# Getting the body's anisotropy from a decay-length curve

**Question**

I have curves for a transistor channel (the "body") between two gates, with a dielectric layer on each side. They show how far the drain's potential reaches along the channel: λ is the distance over which it falls by a factor e. All three stacks share the same body and differ only in their dielectrics. I need the ratio of the body's permittivity along the layer to that across it, $\varepsilon_\text{in}/\varepsilon_\text{out}$, but I may use only stack C. Its slope is still rising at the right edge. Is the ratio in there?

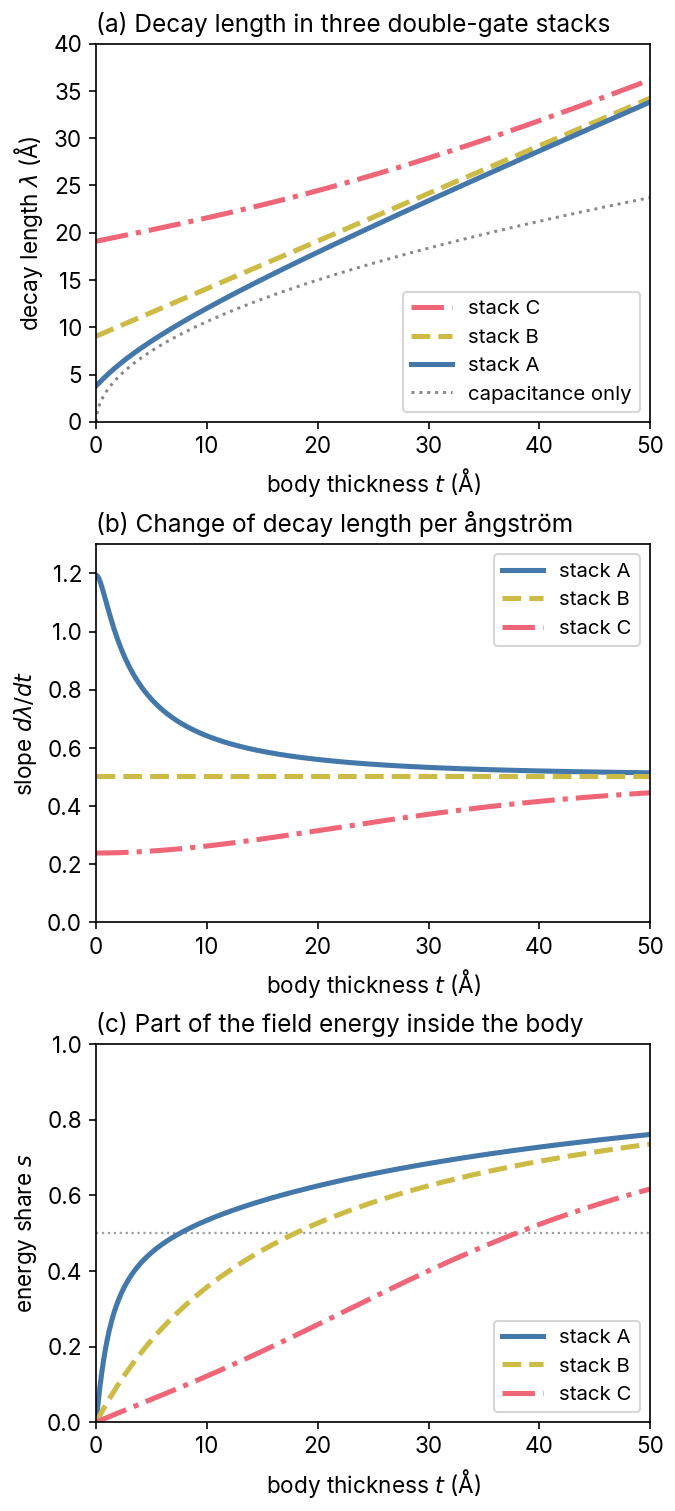

**Answer**

Yes, and you don't need the thick-body limit. Two readings are enough: one where the body vanishes, one where it holds half the field energy.

**1. Dielectric thickness.** In panel (a), follow the salmon curve to $t=0$. It meets the axis at $\lambda_0\approx 19$ Å. With no body left, the gates are $2d$ apart, where $d$ is the thickness of each dielectric. The slowest-decaying potential is then half a cosine wave between them, which gives $\lambda_0=2d/\pi$. So $d\approx\pi\times 19/2\approx 30$ Å.

**2. Anisotropy.** In panel (c), find the thickness at which the salmon curve crosses the dotted line. Call it $t_{1/2}$.

Let $a=\sqrt{\varepsilon_\text{in}/\varepsilon_\text{out}}$. Stretching the vertical coordinate inside the body by $a$ turns it into an isotropic layer of thickness $at$. The energies are equal when this matches the total dielectric thickness, $at_{1/2}=2d$, whatever the dielectric's permittivity. The reason is that potential and vertical displacement are both continuous at the interface, and so is their product. For equal thicknesses, that forces equal energy on both sides.

Combining the two readings, $d$ drops out:

$$a=\pi\,\frac{\lambda_0}{t_{1/2}}$$

Put in your crossing. You should get $a\approx 1.6$, so $\varepsilon_\text{in}/\varepsilon_\text{out}\approx 2.5$. An error of 0.5 Å in $\lambda_0$ and 1 Å in $t_{1/2}$ can add up to about 5% in $a$, hence 10% in the ratio.

**3. Check it with the other stacks.** For a very thick body the slope $d\lambda/dt$ tends to $a/\pi$, which is exactly $\lambda_0/t_{1/2}$. Your quotient therefore predicts where the salmon curve in panel (b) is heading. Compare it with the level of the dashed line, which stack B keeps at every thickness and which stack A approaches from above.

The last slope drawn for C, about 0.45, would have given $a^2\approx(0.45\pi)^2\approx 2.0$, some 20% too low. The half-energy point gets you the limit without waiting for the curve to reach it.

**What if I only have λ(t), without panel (c)?**

The energy share is already contained in panel (a). With fixed permittivities, the body's share is

$$s=\frac{t}{\lambda}\,\frac{d\lambda}{dt}$$

So $s=1/2$ has a geometric meaning: the tangent to the λ curve at that point, extended back to $t=0$, hits the vertical axis at half the point's height. Slide a ruler along the salmon curve until that happens, and you have $t_{1/2}$.

**Can I get the dielectric's permittivity too?**

Only relative to the body's. The thin-body slope is $\varepsilon_\text{in}/(\pi\varepsilon_d)$, with $\varepsilon_d$ the dielectric's permittivity. Panel (b) starts near 0.24 for stack C, so $\varepsilon_d/\varepsilon_\text{in}\approx 1/(0.24\pi)\approx 1.33$. Multiplying every permittivity by the same factor leaves all these curves unchanged, so one absolute value must come from elsewhere. This model uses $\varepsilon_\text{in}=15$, which makes $\varepsilon_d\approx 20$ and $\varepsilon_\text{out}\approx 6$.

**Before you use this on a real stack:** the curves come from a continuum electrostatic model with round parameters, below threshold and without mobile charge. The recipe needs two equal, isotropic dielectrics and body permittivities that stay the same as the body thins. A layered crystal loses thickness in whole layers, so there you would fit the model to a few discrete points and extrapolate to $t=0$.